# Exact distribution of relaxation times from a Fuoss–Kirkwood loss fit?

**Question**

I am practising on an invented set of loss readings. They stand for an alkali-ion relaxation in α-quartz at 300 K, with the field along the $c$ axis:

| $f$ (kHz) | $\varepsilon''$ |
|---|---|
| 10 | 0.00155 |
| 30 | 0.00289 |
| 100 (peak) | 0.0040 |
| 300 | 0.00306 |
| 1000 | 0.00152 |

I want to fit $\varepsilon''=\varepsilon''_{\max}\,\mathrm{sech}[m\ln(\omega/\omega_0)]$ and read the curve as a superposition of Debye processes. Can the distribution of relaxation times be written in closed form from the loss alone? If so, what does it say about this model crystal?

---

**Answer**

Yes. Evaluate the loss at $\ln\omega$ shifted by $\pm i\pi/2$, add the two values and divide by $\pi$. The seven problems below derive this rule and then apply it to your readings.

**Conventions.** Fields vary as $e^{+i\omega t}$, and the relative permittivity is $\varepsilon=\varepsilon'-i\varepsilon''$. With $\omega_0=2\pi f_0$ at the loss peak and $\tau_0=1/\omega_0$, let

$$s=\ln(\omega/\omega_0),\qquad u=\ln(\tau/\tau_0),\qquad L(s)=\varepsilon''(\omega).$$

The premise is a superposition of Debye processes,

$$\varepsilon(\omega)=\varepsilon_\infty+\Delta\varepsilon\int_{-\infty}^{\infty}\frac{G(u)\,du}{1+i\omega\tau_0e^{u}},\qquad \int_{-\infty}^{\infty} G\,du=1,$$

with $\Delta\varepsilon>0$ and $G\ge0$ bounded and continuous. $G$ is a density per unit of $\ln\tau$.

## Problem 1: The loss as a convolution

*Express $L(s)$ through $G$, and find $\Delta\varepsilon$ from the area under the loss curve.*

**Solution.** The imaginary part of one Debye term gives the loss $x/(1+x^2)$ with $x=\omega\tau=e^{s+u}$. Since

$$\frac{x}{1+x^2}=\frac{1}{x+1/x}=\tfrac12\,\mathrm{sech}(\ln x),$$

the superposition becomes

$$L(s)=\frac{\Delta\varepsilon}{2}\int_{-\infty}^{\infty}G(u)\,\mathrm{sech}(s+u)\,du .$$

Integrate over $s$. The integrand is non-negative, so the order of integration may be exchanged, and $\int\mathrm{sech}\,x\,dx=\pi$. Hence

$$\Delta\varepsilon=\frac{2}{\pi}\int_{-\infty}^{\infty}L(s)\,ds .$$

## Problem 2: The loss fixes the distribution

*Show that two different continuous densities cannot give the same loss curve.*

**Solution.** First find $J(k)=\int\mathrm{sech}(x)\,e^{-ikx}dx$ for real $k$. Integrate around the rectangle between $\mathrm{Im}\,x=0$ and $\mathrm{Im}\,x=\pi$. On the upper side $\mathrm{sech}(x+i\pi)=-\mathrm{sech}\,x$, and the exponential gains a factor $e^{\pi k}$. The enclosed pole at $i\pi/2$ has residue $e^{\pi k/2}/i$, so

$$(1+e^{\pi k})J=2\pi e^{\pi k/2}\quad\Rightarrow\quad J(k)=\frac{\pi}{\cosh(\pi k/2)} .$$

Now transform the convolution of Problem 1 with $x=s+u$. Writing $\hat L(k)=\int L(s)e^{-iks}ds$ and $g(k)=\int G(u)e^{iku}du$,

$$\hat L(k)=\frac{\pi\Delta\varepsilon}{2}\,\frac{g(k)}{\cosh(\pi k/2)}\quad\Rightarrow\quad g(k)=\frac{2}{\pi\Delta\varepsilon}\cosh\!\left(\frac{\pi k}{2}\right)\hat L(k).$$

The loss therefore determines $g(k)$ at every real $k$. By the uniqueness theorem for Fourier transforms, it determines the continuous density $G$.

## Problem 3: The jump across the cut

*Continue the permittivity to complex $p=i\omega$ and find its imaginary part next to the negative real axis.*

**Solution.** Define

$$E(p)=\varepsilon_\infty+\Delta\varepsilon\int_{-\infty}^{\infty}\frac{G(u')\,du'}{1+p\tau_0e^{u'}} ,$$

which is analytic away from the negative real axis. Choose $p=e^{i(\pi-\delta)}/\tau$ with small $\delta>0$, just above the cut, and let $v=u'-u$. The fraction becomes $1/(1-e^{v-i\delta})$, and its imaginary part is

$$-K_\delta(v),\qquad K_\delta(v)=\frac{\sin\delta}{2(\cosh v-\cos\delta)} .$$

The substitution $t=\tanh(v/2)$ gives the weight of this kernel:

$$\int_{-\infty}^{\infty}K_\delta\,dv=\frac{\sin\delta}{2}\int_{-1}^{1}\frac{dt}{\sin^2(\delta/2)+t^2\cos^2(\delta/2)}=\pi-\delta .$$

For $|v|\ge\eta>0$, the kernel is at most $\sin\delta/[2(\cosh\eta-\cos\delta)]$, which tends to zero with $\delta$. The weight $\pi$ therefore gathers at $v=0$, where $G$ is continuous. The limit is

$$\Delta\varepsilon\,G(u)=-\frac1\pi\,\mathrm{Im}\,E\!\left(\frac{e^{i\pi}}{\tau}\right),\qquad \tau=\tau_0e^{u}.$$

The phase $e^{i\pi}$ denotes the approach from above. From below, the imaginary part has the opposite sign, because $E(p^*)=E(p)^*$.

## Problem 4: Inversion from the loss alone

*Rewrite the result of Problem 3 so that it contains $L$ and no $\varepsilon'$.*

**Solution.** For real $\omega$, $E(\pm i\omega)=\varepsilon'\mp i\varepsilon''$, so

$$L(s)=\frac{E(-i\omega)-E(i\omega)}{2i},\qquad \omega=\omega_0e^{s}.$$

This relation continues into the strip $|\mathrm{Im}\,s|<\pi/2$, where neither argument reaches the cut. Keep $s$ and $\omega$ real, and shift the argument of $L$ by $\pm i(\pi/2-\delta)$:

$$L\big(s+i(\tfrac\pi2-\delta)\big)=\frac{E(\omega e^{-i\delta})-E(\omega e^{i(\pi-\delta)})}{2i},$$

$$L\big(s-i(\tfrac\pi2-\delta)\big)=\frac{E(\omega e^{-i(\pi-\delta)})-E(\omega e^{i\delta})}{2i}.$$

Add them and let $\delta\to0$. $E$ is continuous across the positive axis, so the terms $E(\omega e^{\mp i\delta})$ cancel. The other two are complex conjugates, and their sum is $-\mathrm{Im}\,E(\omega e^{i\pi})$. By Problem 3 this equals $\pi\Delta\varepsilon\,G$ at $\tau=1/\omega$, that is, at $u=-s$. Therefore

$$\boxed{\;\Delta\varepsilon\,G(u)=\frac1\pi\left[L\!\left(-u+\frac{i\pi}{2}\right)+L\!\left(-u-\frac{i\pi}{2}\right)\right]\;}$$

with both values taken as limits from inside the strip.

## Problem 5: The Fuoss–Kirkwood distribution

*Apply the rule to $L(s)=\varepsilon''_{\max}\,\mathrm{sech}(ms)$ with $0<m<1$. Show that the resulting density reproduces this loss.*

**Solution.** The area rule of Problem 1 gives

$$\Delta\varepsilon=\frac2\pi\,\varepsilon''_{\max}\,\frac{\pi}{m}=\frac{2\varepsilon''_{\max}}{m}.$$

Let $\kappa=\cos(m\pi/2)$. Then

$$\cosh\!\left(mu\pm\frac{im\pi}{2}\right)=\kappa\cosh(mu)\pm i\sin\!\left(\frac{m\pi}{2}\right)\sinh(mu).$$

The product of the two values is $\kappa^2+\sinh^2(mu)$, and their sum is $2\kappa\cosh(mu)$. Since $\mathrm{sech}$ is even, the boxed rule yields

$$\Delta\varepsilon\,G(u)=\frac{2\varepsilon''_{\max}}{\pi}\,\frac{\kappa\cosh(mu)}{\kappa^2+\sinh^2(mu)} ,$$

and division by $\Delta\varepsilon$ gives

$$\boxed{\;G(u)=\frac{m}{\pi}\,\frac{\cos(m\pi/2)\cosh(mu)}{\cos^2(m\pi/2)+\sinh^2(mu)}\;}$$

This is positive for $0<m<1$.

It remains to show that this $G$ returns the loss. The poles of $\mathrm{sech}(ms)$ nearest the real axis lie at $\pm i\pi/(2m)$, outside the closed strip $|\mathrm{Im}\,s|\le\pi/2$. The function decays exponentially along the strip, so the Fourier integrals of $L(s\pm i\pi/2)$ can be shifted back to the real axis. They become $e^{\mp\pi k/2}\hat L(k)$. Their sum is $2\cosh(\pi k/2)\hat L(k)$, as Problem 2 requires, so the convolution with this $G$ gives back $L$. Explicitly,

$$g(k)=\frac{\cosh(\pi k/2)}{\cosh(\pi k/2m)} .$$

For $m>1$ this ratio would exceed 1 at $k\ne0$. A non-negative density of unit area has $|g(k)|\le1$, so no such density produces a Fuoss–Kirkwood peak with $m>1$.

## Problem 6: Peak and spread

*Locate the maximum of $G$, and find the interval around $\tau_0$ that holds a fraction $P$ of the relaxation strength.*

**Solution.** With $C=\cosh(mu)$ and $\sigma=\sin(m\pi/2)$, the density is proportional to $C/(C^2-\sigma^2)$. Its derivative with respect to $C$ is $-(C^2+\sigma^2)/(C^2-\sigma^2)^2<0$. Thus $G$ has a single maximum at $u=0$, with height

$$G(0)=\frac{m}{\pi\kappa}.$$

Differentiation confirms the cumulative distribution

$$\int_{-\infty}^{u}G\,du'=\frac12+\frac1\pi\arctan\frac{\sinh(mu)}{\kappa}.$$

The interval $|u|\le u_P$ holds the fraction $P=(2/\pi)\arctan[\sinh(mu_P)/\kappa]$, so

$$u_P=\frac1m\,\mathrm{arsinh}\!\left[\kappa\tan\frac{\pi P}{2}\right].$$

As $m\to1$, $\kappa\to0$ and every $u_P$ with $P<1$ shrinks to zero. The distribution then collapses to a single Debye time.

## Problem 7: The alkali loss in the model quartz crystal

*Fit the invented readings. Find the relaxation strength, the distribution of times and the corresponding spread of hopping barriers. Then test how a ripple in the loss would affect the result.*

**Solution.**

**(a) Fit.** Hold the peak reading fixed. The Fuoss–Kirkwood form becomes a straight line through the origin, $y=ms$, with

$$y_j=\mathrm{sign}(s_j)\,\mathrm{arcosh}\frac{\varepsilon''_{\max}}{\varepsilon''_j},\qquad m=\frac{\sum_j s_jy_j}{\sum_j s_j^2}$$

by least squares in $y$. The four off-peak readings give $m$ = 0.700. The largest relative deviation of the fitted loss from a reading is 1.0 percent. Since $m<1$, Problem 5 applies.

**(b) Strength.** The relaxation step is $\Delta\varepsilon=2\varepsilon''_{\max}/m$ = 0.0114. Between the outer readings, at $s=\pm S$, lies the fraction

$$\frac{\int_{-S}^{S}L\,ds}{\int_{-\infty}^{\infty}L\,ds}=\frac4\pi\arctan\!\left[\tanh\frac{mS}{2}\right]$$

of the area that fixes $\Delta\varepsilon$. This is 74.9 percent. The rest comes from extending the fitted form to all frequencies.

For the low-frequency limit, the model takes the compiled static dielectric constant of quartz parallel to $c$, 4.6368 at 300 K (Crystal data cards). The limit above the alkali relaxation is then $\varepsilon_\infty=\varepsilon_s-\Delta\varepsilon$ = 4.6254. Because $G$ is even and

$$\frac{1}{1+e^{2u}}+\frac{1}{1+e^{-2u}}=1,$$

half the step remains at the loss peak: $\varepsilon'(\omega_0)=\varepsilon_s-\Delta\varepsilon/2$. The loss tangent $\varepsilon''/\varepsilon'$ there is 8.64 × 10⁻⁴.

**(c) Distribution of times.** The central time is $\tau_0=1/(2\pi f_0)$ = 1.59 × 10⁻⁶ s. The formulas of Problems 5 and 6 give:

| $\lvert u\rvert=\lvert\ln(\tau/\tau_0)\rvert$ | $G(u)$ | $\Delta\varepsilon\,G(u)$ | share of strength farther from $\tau_0$ (percent) |
|---|---|---|---|
| 0 | 0.492 | 0.00562 | 100 |
| 1 | 0.162 | 0.00185 | 34.3 |
| 2 | 0.0567 | 6.47 × 10⁻⁴ | 14.9 |
| 4 | 0.0124 | 1.41 × 10⁻⁴ | 3.51 |

Half of the strength lies between $\tau_0$ divided by 1.87 and $\tau_0$ multiplied by 1.87. For nine tenths of it, the factor is 12.6.

The distribution $\Delta\varepsilon\,G$ has a higher and narrower peak than the fitted loss from which it is derived. Both curves are drawn for $m$ = 0.700 and $\varepsilon''_{\max}$ = 0.0040, together with the invented readings. The horizontal axis is $s=\ln(\omega/\omega_0)$, and the distribution is taken at $\tau=1/\omega$, that is, at $u=-s$.

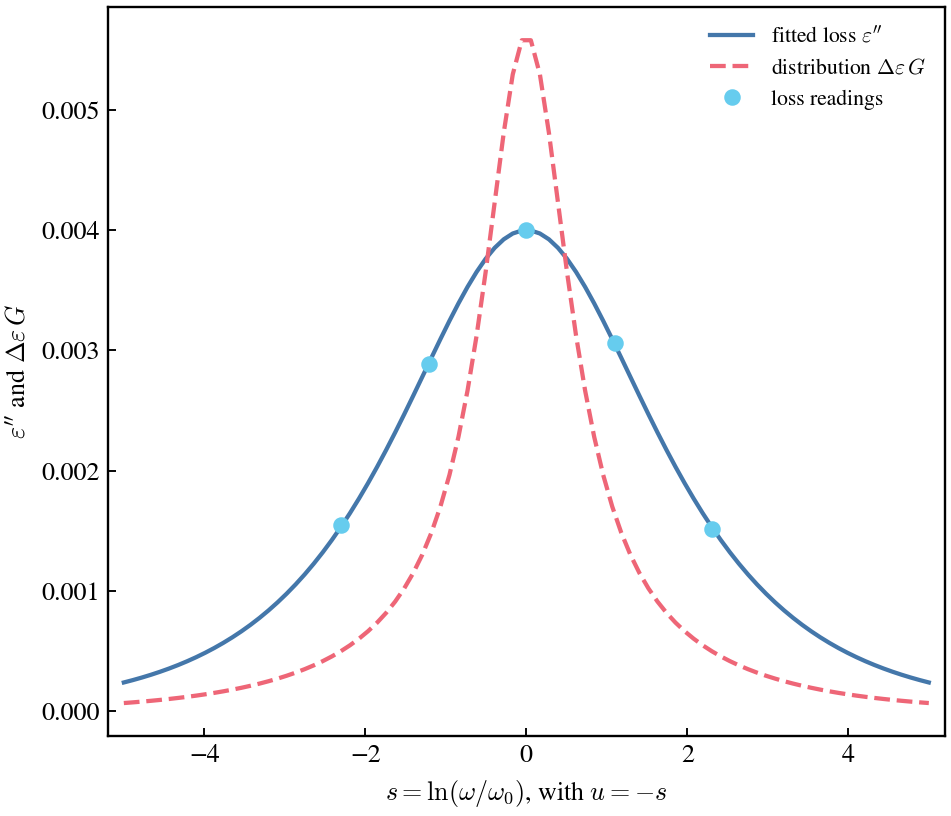

As a return check, insert $G$ into the convolution of Problem 1 at 1000 kHz. The integral gives $\varepsilon''$ = 0.00153, and the fitted sech gives 0.00153.

**(d) Barriers.** Assume that each alkali site relaxes with $\tau=\tau_a e^{W/k_BT}$, where the prefactor $\tau_a$ is common to all sites and $W$ is the barrier. Then $W-W_0=k_BT\,u$, with $W_0$ the barrier belonging to $\tau_0$. The strength-weighted density per unit energy is $G/(k_BT)$. The central half of the strength spans a barrier range $2k_BTu_{1/2}$ = 32.4 meV, and the central nine tenths span 131 meV. These widths belong to the model with a common prefactor.

**(e) Ripple.** Add a term $a\cos(ks)$ to the loss. The boxed rule of Problem 4 turns it into

$$\frac{2a}{\pi}\cosh\!\left(\frac{\pi k}{2}\right)\cos(ku)$$

in $\Delta\varepsilon\,G$. Relative to the peak height $2\varepsilon''_{\max}/(\pi\kappa)$, the change at $u=0$ is $(a/\varepsilon''_{\max})\,\kappa\cosh(\pi k/2)$.

Take an assumed ripple with $a$ equal to 1 percent of $\varepsilon''_{\max}$ and one period per frequency decade, so $k=2\pi/\ln 10$. It changes the peak of the distribution by 16.5 percent. The factor $\cosh(\pi k/2)$ grows with $k$, so finer ripples of the same amplitude are amplified more. The closed-form $G$ above therefore belongs to the smooth fitted curve, with the fitted form taken as a premise at all frequencies.